**The claim.** "If a localized state decays over more than one site spacing $a$ and less than the width of the simulation cell, the continuum formula $P_2=a^3/(8\pi\xi^3)$ gives its inverse participation ratio."

Here $P_2=\sum_i n_i^2$, where $n_i$ is the share of the state on site $i$, and $\xi$ is the decay length of the amplitude, $\psi\propto e^{-r/\xi}$. The claim can be tested by direct summation of this model envelope on a cubic lattice, centred in a cell 21 sites wide and cut off at its faces. By the claim, the formula should hold from $\xi=a$ to nearly $21a$.

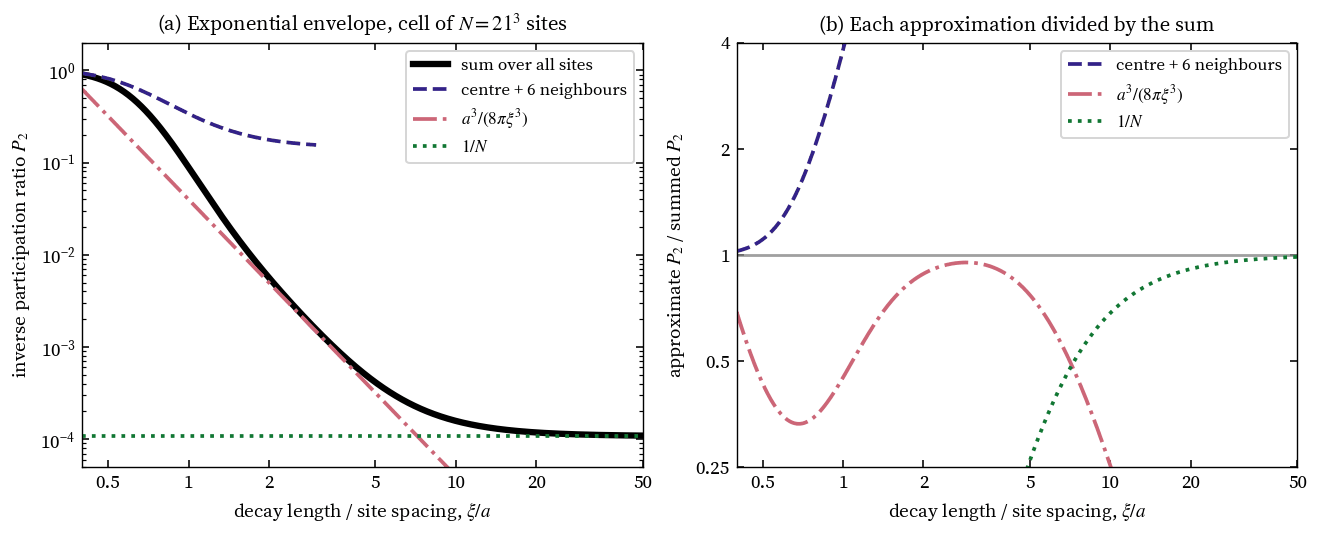

**What limits it.** Follow the salmon curve in panel (b) across that range. It starts below one half, comes within 10 % of the grey line only between roughly $2a$ and $4a$, and then falls away. The two flanks have different causes.

On the left, the lattice is too coarse for an integral. The natural replacement is to count the central site and its six neighbours (dark blue), which is excellent at the left edge of the panel. By $\xi=a$ it is about four times too large. The reason is the number of sites left out: the twelve second neighbours, at $\sqrt2\,a$, together carry $12e^{-2\sqrt2}\approx0.71$ of the central site's weight, nearly as much as the first six with $6e^{-2}\approx0.81$.

To find where the formula overtakes the seven-site count, compare distances from the grey line, since equal distances on this logarithmic axis mean equal factors. The handover comes a little below $\xi=a$, and there both options are wrong by more than a factor of two. Only the full sum serves in that gap.

On the right, the cell is too small. Find the crossing of the salmon and green curves and divide the cell width, $21a$, by the $\xi$ you read there. The result is close to 3, and the formulas say why: setting $a^3/(8\pi\xi^3)=1/N$, with $N=(L/a)^3$ sites in a cell of edge $L$, gives

$$\frac{L}{\xi}=(8\pi)^{1/3}\approx2.9 .$$

A decay length of only a third of the cell width is thus already too long. In an unbounded system the mean distance of the weight from the centre is $3\xi/2$, because distant shells contain many sites. At the crossing this is about the distance to the nearest face. Cutting off the tail and renormalizing concentrates the remaining weight, so the summed $P_2$ lies above the formula. Beyond the crossing $1/N$, the value for an evenly filled cell, is the better estimate, although it too starts out wrong by a factor of two.

So the seven-site count suits states almost confined to one site, the continuum formula a window of a few spacings, and $1/N$ envelopes that the cell cannot contain. In that last regime $P_2$ measures the cell and says little about $\xi$. A wider cell would move the right-hand limit outwards but leave the left-hand one in place.